Appendix: Sodium chloride rejection by a loose nanofiltration membrane

Problem

A nanofiltration stage in the production line of an ultrapure water plant receives a sodium chloride solution. The bulk feed concentration is c_b = 5 mol/m³ and the temperature is T = 298.15 K. The membrane is a model system with these assumed parameters:

• reflection coefficient σ = 0.45
• salt permeability P = 5 µm/s
• hydraulic permeability L_p = 3 × 10⁻¹¹ m/(s Pa)
• mass transfer coefficient of the feed-side film k_f = 30 µm/s

"Loose" means here that σ lies below one half. The volume flux J is the permeate volume per membrane area and time, counted positive from feed to permeate.

(a) Derive the rejection R = 1 − c_p/c_m, where c_p is the permeate concentration and c_m the feed-side concentration at the membrane surface. Evaluate it at J = 5 µm/s.
(b) Find the flux at which R = 0.40.
(c) Include the feed-side film. Find c_p, c_m and the observed rejection R_o = 1 − c_p/c_b at J = 5 µm/s, and the flux at which R_o is largest. Compare with J = 40 µm/s.
(d) Find the pressure difference that drives the flux of largest R_o.

Premises and conventions

The state is steady, and sodium chloride is the sole solute. No electric current flows, so sodium and chloride ions cross the membrane at equal rates and one salt flux J_s describes both. The volume flux J is the same at every depth of film and membrane. The coefficients σ, P, L_p and k_f do not depend on concentration or flux, and 0 < σ < 1.

Inside the membrane, c(x) denotes the concentration of a free solution that would be in equilibrium with the membrane at depth x. With this convention c is continuous at both faces: c(0) = c_m on the feed side and c(ℓ) = c_p on the permeate side, where ℓ is the membrane thickness.

Solution

(a) Rejection at the membrane surface

The local salt flux is the sum of a diffusive and a convective part:

J_s = −P_loc dc/dx + (1 − σ) J c.   (1)

The local permeability P_loc has the unit m²/s, and P = P_loc/ℓ has the unit m/s. With the scaled depth ξ = x/ℓ, equation (1) becomes

J_s = −P dc/dξ + (1 − σ) J c.   (2)

In the steady state J_s is the same at every ξ. The permeate consists of what passes the membrane, so J_s = J c_p. Inserting this into (2) gives

dc/dξ = (J/P) [(1 − σ) c − c_p].   (3)

Define y = c − c_p/(1 − σ) and β = (1 − σ) J/P. Equation (3) then reads dy/dξ = β y, so y is proportional to exp(βξ). At the permeate face y(1) = c_p − c_p/(1 − σ) = −σ c_p/(1 − σ). This value fixes the profile:

c(ξ) = c_p [1 − σ exp(−β(1 − ξ))]/(1 − σ).   (4)

At ξ = 0, with F = exp(−β),

c_m = c_p (1 − σF)/(1 − σ).   (5)

Hence R = 1 − (1 − σ)/(1 − σF), or

R = σ(1 − F)/(1 − σF),  F = exp(−J(1 − σ)/P).   (6)

This is the Spiegler-Kedem rejection law. Two limits follow. For J → 0, the expansion F ≈ 1 − β gives R ≈ σJ/P. For J → ∞, F vanishes and R → σ. The distance to the upper limit is

σ − R = σ(1 − σ)F/(1 − σF).   (7)

It is positive at every finite flux. It shrinks as J grows, because F falls with J. The rejection therefore rises steadily with flux and stays below σ.

At J = 5 µm/s the exponent is

β = (1 − 0.45) × (5 µm/s)/(5 µm/s) = 0.550.

The velocity units cancel. Then F = exp(−β) = 0.577, and (6) gives

R = 0.45 × (1 − 0.577)/(1 − 0.45 × 0.577) = 0.257.

(b) Flux for a prescribed rejection

Multiplying (6) by its denominator gives R − σRF = σ − σF. Solving for F,

F = (σ − R)/[σ(1 − R)].

Taking the logarithm and using F = exp(−J(1 − σ)/P),

J = [P/(1 − σ)] ln{σ(1 − R)/(σ − R)}.   (8)

A solution with positive flux requires 0 < R < σ, which R = 0.40 satisfies. The prefactor is P/(1 − σ) = 9.09 µm/s and the logarithm is 1.69. Therefore

J = 9.09 µm/s × 1.69 = 15.3 µm/s.

(c) Observed rejection

The feed-side film has thickness δ and salt diffusivity D, and z runs from the bulk (z = 0) to the membrane (z = δ). The net salt flux through the film equals the salt flux into the permeate:

J c − D dc/dz = J c_p.   (9)

Thus d(c − c_p)/dz = (J/D)(c − c_p). Integration from c_b to c_m, with k_f = D/δ, gives

c_m − c_p = (c_b − c_p) exp(J/k_f).   (10)

The ratio Q = R_o/(1 − R_o) equals (c_b − c_p)/c_p. In the same way R/(1 − R) = (c_m − c_p)/c_p, and by (5) this is σ(1 − F)/(1 − σ). Dividing (10) by c_p therefore yields

Q = [σ/(1 − σ)] (1 − F) exp(−J/k_f),   (11)

with R_o = Q/(1 + Q) and c_p = c_b/(1 + Q).

At J = 5 µm/s the film factor is exp(−J/k_f) = 0.846, so Q = 0.293 and R_o = 0.227. The concentrations are

c_p = (5 mol/m³)/(1 + 0.293) = 3.87 mol/m³,
c_m = c_p/(1 − R) = 5.21 mol/m³.

The salt flux follows as J c_p = 1.93 × 10⁻⁵ mol/(m² s). At the feed face, convection carries (1 − σ) J c_m = 1.43 × 10⁻⁵ mol/(m² s). The slope of profile (4) gives the diffusive part, σF J c_p = 5.02 × 10⁻⁶ mol/(m² s). The two parts add up to J c_p, as (2) demands.

For the largest R_o, set a = (1 − σ)/P, so that F = exp(−aJ). Since R_o rises with Q, both have their maximum at the same flux. Differentiating (11),

dQ/dJ = [σ/(1 − σ)] exp(−J/k_f) [(a + 1/k_f) exp(−aJ) − 1/k_f].   (12)

The last bracket falls steadily with J, from a at J = 0 to −1/k_f at J → ∞. It has one zero, where Q passes from rising to falling. This zero is the maximum:

J* = (1/a) ln(1 + a k_f) = [P/(1 − σ)] ln[1 + (1 − σ) k_f/P].   (13)

The product a k_f = (1 − 0.45) × (30 µm/s)/(5 µm/s) = 3.30 is a pure number. Hence

J* = 9.09 µm/s × ln(1 + 3.30) = 13.3 µm/s.

Equations (6) and (11) give the following values at the three fluxes.

J (µm/s) | R | R_o | c_p (mol/m³)
5 | 0.257 | 0.227 | 3.87
13.3 | 0.386 | 0.288 | 3.56
40 | 0.447 | 0.176 | 4.12

Along the table R rises toward σ, while R_o passes through its maximum in the middle row. The factor 1 − F in (11) is proportional to R/(1 − R) and so expresses the rise of the membrane rejection R with flux. The factor exp(−J/k_f) expresses the accumulation of salt at the membrane surface. Beyond J* the product of the two factors falls with flux, as (12) shows, and the permeate becomes saltier although R still increases.

The maximization of R_o in (12) and (13) is illustrated by plotting R and R_o against the flux J, with σ = 0.45, P = 5 µm/s and k_f = 30 µm/s held fixed. The membrane rejection R climbs toward σ, whereas R_o peaks at J* = 13.3 µm/s and then declines. The two curves nearly coincide at small flux and separate as J grows.

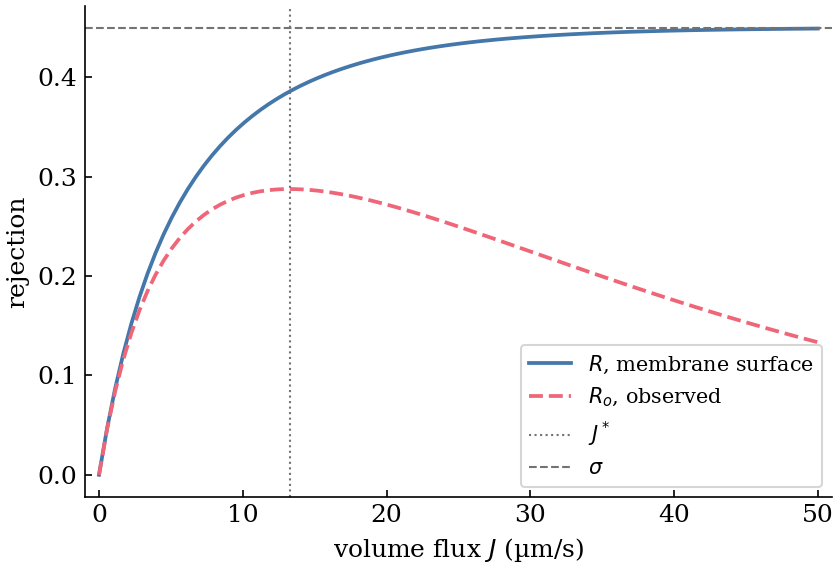

(d) Pressure difference at J*

The local volume flux obeys J = −L_loc (dp/dx − σ dπ/dx), where the pressure p and the osmotic pressure π belong to the same equilibrium solution as c. Integration over the thickness, with L_p = L_loc/ℓ, gives

J = L_p (Δp − σΔπ).   (14)

Both differences are feed-side surface value minus permeate value. For an ideal solution of fully dissociated sodium chloride, each mole of salt supplies two moles of ions. The van 't Hoff law then gives Δπ = 2 R_g T (c_m − c_p), with R_g the molar gas constant.

At J* the concentration difference is

c_m − c_p = c_p R/(1 − R) = 2.24 mol/m³.

The osmotic pressure difference is therefore

Δπ = 2 × 8.31 J/(mol K) × 298.15 K × 2.24 mol/m³ = 1.11 × 10⁴ Pa,

where 1 J/m³ = 1 Pa. Solving (14) for the pressure difference,

Δp = J*/L_p + σΔπ = 4.42 × 10⁵ Pa + 4990 Pa = 4.47 × 10⁵ Pa.

The first term drives the water through the membrane, and the second balances the effective osmotic pressure difference.

Results for the model membrane

(a) R = 0.257 at J = 5 µm/s.
(b) R = 0.40 requires J = 15.3 µm/s.
(c) At J = 5 µm/s, c_p = 3.87 mol/m³, c_m = 5.21 mol/m³ and R_o = 0.227. The largest observed rejection is R_o = 0.288, at J* = 13.3 µm/s.
(d) The flux J* requires Δp = 4.47 × 10⁵ Pa.